# Elliptical surface for collimating a chip emitter

**Result.** A point emitter lies in a homogeneous medium of refractive index $n>1$, which ends in air of index 1. The surface of revolution

$$r(t)=\frac{f\,(n-1)}{n-\cos t}$$

collimates the emitted light along the axis. It is an ellipsoid of eccentricity $1/n$, and the emitter sits at the focus farther from the exit apex. The rays with $\cos t>1/n$ leave parallel to the axis. Rays that meet the rest of the ellipsoid also refract into air, but in other directions.

**Conventions.** The emitter is the origin and the unit vector $\hat z$ is the desired beam direction. A ray starts along the unit vector $\hat r$ at the polar angle $t$ from $\hat z$, measured inside the medium, and meets the surface at distance $r(t)$. The apex is at $r(0)=f$. A surface point has height $z=r\cos t$ and distance $\rho=r\sin t$ from the axis. Geometrical optics is used throughout, and a ray is followed through its first refraction.

## Problem 1. The surface equation

Show that a smooth surface of revolution through the apex $z=f$ can turn every ray of a cone around the axis into the direction $\hat z$ only if $r(t)=f(n-1)/(n-\cos t)$.

**Solution.** Snell's law states that the component of (index × ray direction) along the surface is the same on both sides. The incident ray contributes $n\hat r$, and the desired exit ray contributes $\hat z$. Their difference

$$\mathbf N=n\hat r-\hat z$$

must therefore be normal to the surface. Let $\mathbf r(t)=r(t)\,\hat r$ be the profile in a plane that contains the axis. Its tangent $d\mathbf r/dt$ must satisfy

$$\mathbf N\cdot\frac{d\mathbf r}{dt}=0 .$$

Since $\hat r\cdot d\mathbf r/dt=dr/dt$ and $\hat z\cdot d\mathbf r/dt=d(r\cos t)/dt$, this condition reads

$$\frac{d}{dt}\left(nr-r\cos t\right)=0 .$$

So $r(n-\cos t)$ is constant. At the apex $t=0$ and $r=f$, which fixes the constant as $f(n-1)$. Division by $n-\cos t$, which is positive because $n>1$, gives the stated surface.

The conserved quantity has a direct meaning. The optical path from the emitter through the surface to a plane $z=Z$ in air is $nr+Z-r\cos t$. It is the same for all rays, so the plane is a wavefront.

## Problem 2. The ellipse and its foci

Show that the surface is the ellipsoid

$$\frac{(z-z_c)^2}{a^2}+\frac{\rho^2}{b^2}=1,$$

$$a=\frac{nf}{n+1},\qquad b=f\sqrt{\frac{n-1}{n+1}},\qquad z_c=\frac{f}{n+1},$$

that its eccentricity is $1/n$, and that the emitter is at the focus farther from the apex. Find the radius of curvature at the apex.

**Solution.** With $z=r\cos t$ the surface equation becomes $nr=z+f(n-1)$. Squaring and using $r^2=\rho^2+z^2$ gives

$$(n^2-1)z^2-2f(n-1)z+n^2\rho^2=f^2(n-1)^2 .$$

Divide by $n^2-1$ and complete the square in $z$:

$$\left(z-\frac{f}{n+1}\right)^2+\frac{n^2\rho^2}{n^2-1}
=f^2\left[\frac{n-1}{n+1}+\frac{1}{(n+1)^2}\right]=\frac{n^2f^2}{(n+1)^2}.$$

The right side is $a^2$. Dividing by it gives the stated ellipse with $b^2=a^2(n^2-1)/n^2=f^2(n-1)/(n+1)$.

Squaring has added no points. On the ellipse $z\ge z_c-a=-f(n-1)/(n+1)$, so $z+f(n-1)$ is positive, as $nr$ requires.

The distance from the centre to a focus is

$$\sqrt{a^2-b^2}=\frac{a}{n}=\frac{f}{n+1}=z_c .$$

The eccentricity is thus $1/n$, and the foci lie at $z=0$ and $z=2z_c$. The apex $z=f=z_c+a$ is at distance $a+z_c$ from the emitter and $a-z_c$ from the other focus. The emitter is at the far focus.

For the upper half of the ellipse

$$z(\rho)=z_c+a\sqrt{1-\rho^2/b^2}\approx f-\frac{a\rho^2}{2b^2},$$

where the second form holds to second order in $\rho$. The apex therefore has the radius of curvature

$$R_0=\frac{b^2}{a}=\frac{f(n-1)}{n}.$$

## Problem 3. Which rays are collimated

Show that, on the complete ellipsoid, a ray leaves along $\hat z$ if $\cos t>1/n$. Find the exit direction for $\cos t<1/n$, and show that no ray beyond the limit is totally reflected.

**Solution.** The vector $\mathbf N=n\hat r-\hat z$ is normal to the surface. Because $\hat r\cdot\mathbf N=n-\cos t>0$, it points out of the medium. Its squared length is

$$N^2=n^2+1-2n\cos t .$$

A refracted ray in air must be a unit vector whose component along the surface equals that of $n\hat r$. The vector $\hat z$ meets this demand, since $n\hat r-\hat z$ has no component along the surface. If $\hat z\cdot\mathbf N\ne0$, one other unit vector meets it, namely the mirror image of $\hat z$ in the tangent plane:

$$\hat s=\hat z-\frac{2(\hat z\cdot\mathbf N)}{N^2}\,\mathbf N .$$

The refracted ray is the one of the two that points outward. The sign of

$$\hat z\cdot\mathbf N=n\cos t-1$$

decides between them.

- For $\cos t>1/n$, $\hat z$ points outward. The ray leaves parallel to the axis.
- For $\cos t=1/n$, $\hat z$ lies in the tangent plane. The ray is at the critical angle.
- For $\cos t<1/n$, $\hat z$ points inward, and the ray leaves along $\hat s$. Its axial component is

$$\hat s\cdot\hat z=1-\frac{2(n\cos t-1)^2}{n^2+1-2n\cos t}<1 .$$

In the last case an outward refracted ray exists, so the reflection is not total. The ray at $t=\pi$ is an example: it meets the surface at normal incidence and leaves along $-\hat z$.

The limit has a place on the ellipse. From the surface equation,

$$z-z_c=\frac{nf\,(n\cos t-1)}{(n+1)(n-\cos t)} .$$

The collimating part is the half with $z>z_c$, which lies between the widest circle and the apex. The limiting angle is $t_m=\arccos(1/n)$.

## Problem 4. Beam radius and irradiance

The emitter has radiant intensity $I(t)$, in power per solid angle, and the surface transmits a power fraction $T(t)$. For the collimated rays, find the distance $\rho(t)$ from the axis and the irradiance $E$ on a plane across the beam. Then take $I=I_0\cos^m t$ for $0\le t\le\pi/2$ and no emission backward, and find the fraction of the emitted power that lies inside a cone of half-angle $\theta$.

**Solution.** A collimated ray keeps the distance from the axis that it has at the surface:

$$\rho(t)=\frac{f(n-1)\sin t}{n-\cos t},\qquad
\frac{d\rho}{dt}=\frac{f(n-1)(n\cos t-1)}{(n-\cos t)^2}.$$

The derivative is positive up to $t_m$, so each ray angle has its own ring in the beam. The largest ring has radius $\rho(t_m)=b$. For a beam of radius $\rho_b$ filled by a cone of half-angle $\theta<t_m$, the apex distance must be

$$f=\rho_b\,\frac{n-\cos\theta}{(n-1)\sin\theta}.$$

Power conservation between a thin cone and its ring reads $T I\,2\pi\sin t\,dt=E\,2\pi\rho\,d\rho$. Therefore

$$E=\frac{T(t)\,I(t)}{f^2}\,g(t),\qquad
g(t)=\frac{(n-\cos t)^3}{(n-1)^2\,(n\cos t-1)} .$$

On the axis $g(0)=1$. The logarithmic derivative

$$\frac{g'}{g}=\sin t\left(\frac{3}{n-\cos t}+\frac{n}{n\cos t-1}\right)$$

is positive for $0<t<t_m$. If $T$ is the same at all angles, the surface thus raises the weight of the outer rays relative to the axial ray.

For $I=I_0\cos^mt$ the power inside the cone is proportional to $\int_0^\theta\cos^mt\,\sin t\,dt=(1-\cos^{m+1}\theta)/(m+1)$. Division by the value at $\theta=\pi/2$ gives the fraction

$$\eta(\theta)=1-\cos^{m+1}\theta .$$

The largest collimated cone, with $\cos\theta=1/n$, holds the fraction $1-n^{-(m+1)}$ before surface losses.

## Problem 5. Errors of surface and position

Find, to first order, the change $\Delta V$ of the optical path to a fixed point in the exit plane for three errors: a radial surface error $\delta r(t)$, a transverse emitter shift $d_x$ along $x$, and an axial emitter shift $d_z$ towards the apex. Find the beam tilt near the axis that $d_x$ causes.

**Solution.** Fermat's principle states that the path is stationary when the crossing point moves along the surface. To first order, the path change therefore follows with the crossing angle $t$ held fixed.

*Surface error.* The crossing point moves by $\delta r\,\hat r$. The path in the medium grows by $n\,\delta r$, and the path in air shrinks by $\hat z\cdot\hat r\,\delta r$:

$$\Delta V=(n-\cos t)\,\delta r .$$

*Transverse shift.* The distance from emitter to crossing point changes by $-d_x\,\hat r\cdot\hat x=-d_x\,x/r$, where $x$ is the coordinate of the ray in the beam. Inserting $1/r=(n-\cos t)/[f(n-1)]$ gives

$$\Delta V=-\frac{n d_x x}{r}=-\frac{n d_x}{f}\,x-\frac{n d_x\,(1-\cos t)}{f(n-1)}\,x .$$

In air the slope of the optical path across the exit plane is the transverse component of the ray direction. Near the axis the second term is of third order in the distance from the axis, so the first term sets the tilt

$$\alpha=-\frac{n d_x}{f}.$$

The beam leans to the side opposite to the shift. The second term is the wavefront error that remains after this tilt is removed. At $x=\rho(t)$ its magnitude is

$$|\Delta V_x|=n|d_x|\,\frac{\sin t\,(1-\cos t)}{n-\cos t}.$$

Both $\sin t$ and $(1-\cos t)/(n-\cos t)$ grow with $t$ for $0<t<\pi/2$, so the largest error in the beam is at its rim.

*Axial shift.* The distance changes by $-d_z\cos t$, so $\Delta V=-nd_z\cos t$. Relative to the axial ray the error is

$$\Delta V-\Delta V(0)=n d_z(1-\cos t),$$

which is also largest at the rim.

## Problem 6. Silica lens on a silicon nitride facet

A silica lens stands on the facet of a silicon nitride waveguide and collimates its light at 780 nm into air. The lens fills the space between facet and surface. Model it as a homogeneous medium of assumed index $n=$ 1.45, and the facet as a point emitter at the origin with assumed intensity $I_0\cos^mt$, $m=$ 20, in the forward half-space. Take an assumed surface transmittance $T=1$ at all used angles. The beam is to have the radius $\rho_b=$ 30 µm, filled by the cone of half-angle $\theta=$ 25°. Find the lens shape, the power in the beam, and the errors that each alone produce a path error of $W=\lambda/20$, where $\lambda$ is the wavelength in air.

**Solution: shape.** The limiting angle is $t_m=\arccos(1/n)=$ 46.4°. It exceeds $\theta$, so the whole design cone is collimated. Problem 4 gives the apex distance

$$f=\rho_b\,\frac{n-\cos\theta}{(n-1)\sin\theta},$$

which is 85.8 µm. This is the height of the lens above the facet. Problem 2 then supplies the other dimensions.

| Quantity | Value in µm |
|---|---|
| Semi-axis $a$ along the beam | 50.8 |
| Semi-axis $b$ across the beam | 36.8 |
| Height $z_c$ of the ellipse centre | 35.0 |
| Apex radius of curvature $R_0$ | 26.6 |

The profile follows from $z(\rho)=z_c+a\sqrt{1-\rho^2/b^2}$.

| $\rho/\rho_b$ | $z$ in µm |
|---|---|
| 0 | 85.77 |
| 1/3 | 83.85 |
| 2/3 | 77.59 |
| 1 | 64.34 |

The last height equals $\rho_b/\tan\theta$, as it must for the ray at the angle $\theta$.

**Solution: power.** The beam holds the fraction $\eta=1-\cos^{m+1}\theta=$ 0.873 of the emitted power. The irradiance at the rim relative to the axis is

$$\frac{E(\theta)}{E(0)}=g(\theta)\cos^m\theta ,$$

with $g(\theta)=$ 2.53 and the ratio $E(\theta)/E(0)=$ 0.353. The emitter's own intensity ratio is $\cos^m\theta=$ 0.140, so the lens flattens the profile between these two points.

The beam irradiance falls more slowly with the ray angle $t$ than the emitter's intensity does, each taken relative to its value on the axis. Both are plotted from the axis to the rim ray at 25°, for $n=$ 1.45, $m=$ 20 and $T=1$. The ratio of the two curves is $g(t)$, which grows towards the rim.

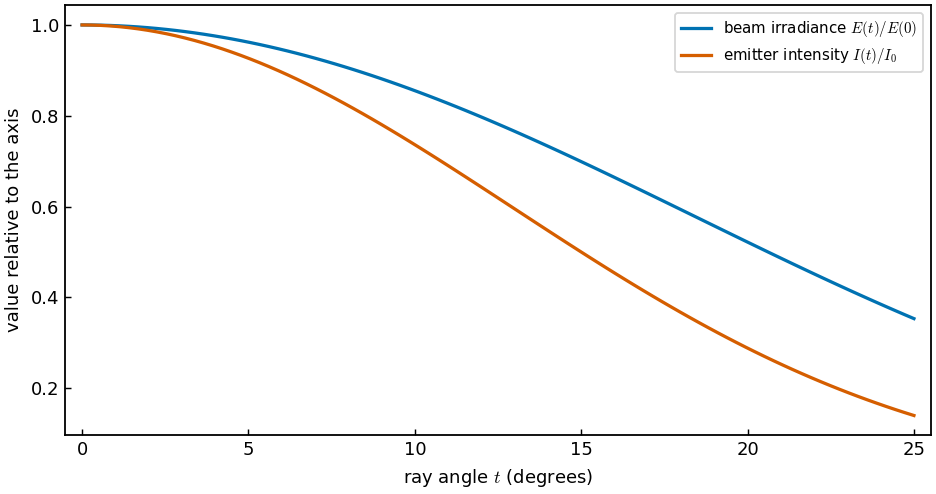

**Solution: errors.** The path budget is $W=$ 39 nm. Setting each path error of Problem 5 equal to $W$ in magnitude gives the following limits. For the two shifts, the path error is taken at the rim relative to the axial ray, and the near-axis tilt is removed.

| Error | Formula | Limit |
|---|---|---|
| Radial surface error at the apex | $W/(n-1)$ | 86.7 nm |
| Radial surface error at the rim | $W/(n-\cos\theta)$ | 71.7 nm |
| Transverse emitter shift | $\dfrac{W(n-\cos\theta)}{n\sin\theta(1-\cos\theta)}$ | 369 nm |
| Axial emitter shift | $\dfrac{W}{n(1-\cos\theta)}$ | 287 nm |

The axial limit is tighter than the transverse one. A transverse shift at its limit also tilts the beam by $n d_x/f$, which is 6.24 mrad.

These values belong to the model with the assumed index, intensity and transmittance. Within it, the lens is the cap of an ellipsoid whose far focus lies on the waveguide facet.